# Oral examination: the size of the effects in the HD coupling

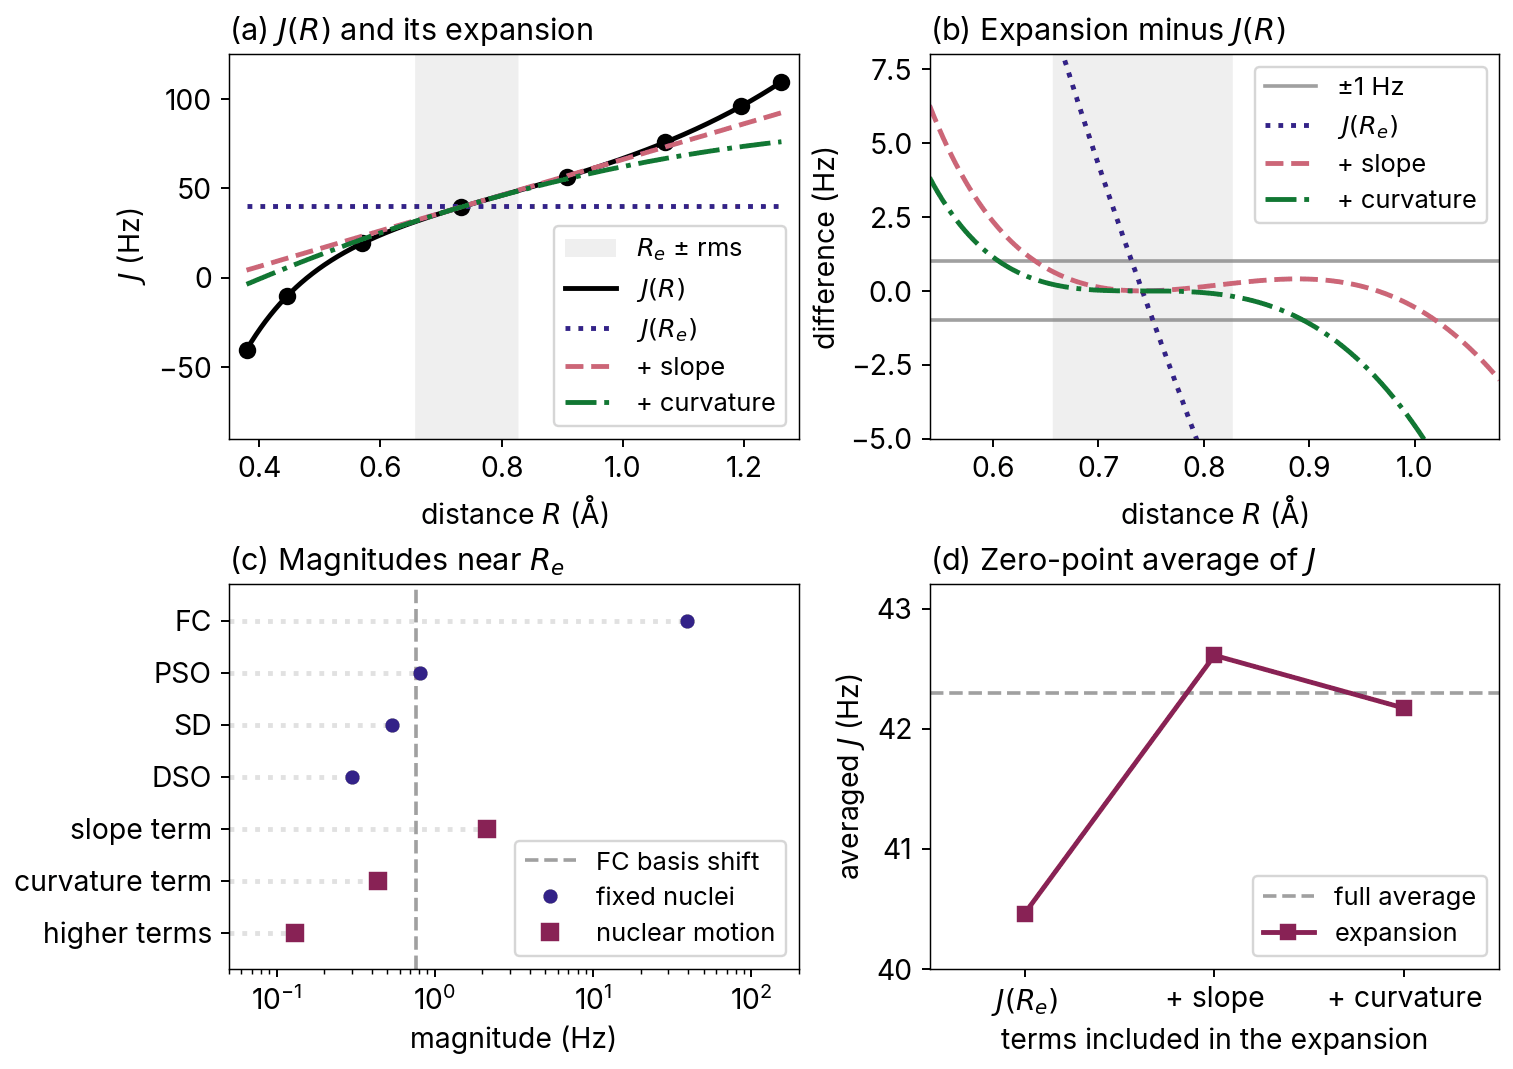

**Examiner:** This is the spin–spin coupling $J$ between proton and deuteron in HD, from a full configuration-interaction calculation. What dominates near the equilibrium distance $R_e$?

**Student:** The Fermi contact term, FC, in panel (c). It comes from electron spin density at the nuclei. The axis is logarithmic, so the orbital terms PSO and DSO and the spin–dipole term SD are each smaller by a factor of nearly fifty or more.

**Examiner:** And nuclear motion?

**Student:** Its slope term exceeds each of those three. In panel (b) the dotted line falls from 7.5 to −5 Hz over about 0.12 Å, so $J$ rises by roughly 100 Hz/Å. One rms displacement, half the grey band, is about 0.085 Å and changes $J$ by some 8 Hz.

**Examiner:** Yet the first step in panel (d) is much smaller.

**Student:** Stretching and compression largely cancel. Only the mean stretch survives. Dividing that step, about 2 Hz, by the slope gives 0.02 Å.

**Examiner:** Over what range can you trust the expansion to 1 Hz?

**Student:** With the slope, from about 0.64 to 1.02 Å. Adding the curvature widens the range at both ends.

**Examiner:** Follow the green curve to the right in panel (b).

**Student:** It leaves the ±1 Hz strip well before the salmon one does. So the curvature extends the range under compression and shortens it under stretching.

**Examiner:** Then why does it improve the average in panel (d)?

**Student:** The zero-point motion mostly samples distances in and around the grey band. There the salmon error is positive on both sides of $R_e$, so it accumulates. The green error is positive under compression and negative under stretching, so much of it cancels in the average.

**Examiner:** What does the dashed line in panel (c) tell you?

**Student:** How far FC moves when steeper basis functions are added at the nuclei. It is one test, not an error bound, but it suggests that the total is reliable to about 1 Hz.

**Examiner:** So what must you keep for that accuracy?

**Student:** FC and the slope term. Curvature and higher terms can go: together they account for the 0.3 Hz between the middle square and the full average in panel (d).

**Examiner:** And the three small fixed-nuclei terms?

**Student:** Panel (c) shows magnitudes, so I need the signs: only DSO is negative. The sum is about $0.8 + 0.5 - 0.3 = 1.0$ Hz. Any one of them could be dropped, but dropping all three would use up the whole allowance.

**Examiner:** Does this ranking hold for any HD molecule?

**Student:** It holds for the lowest vibrational state, without rotation. A state that reaches much longer bonds would need a new average over the black curve in panel (a), where both expansions eventually fall below it.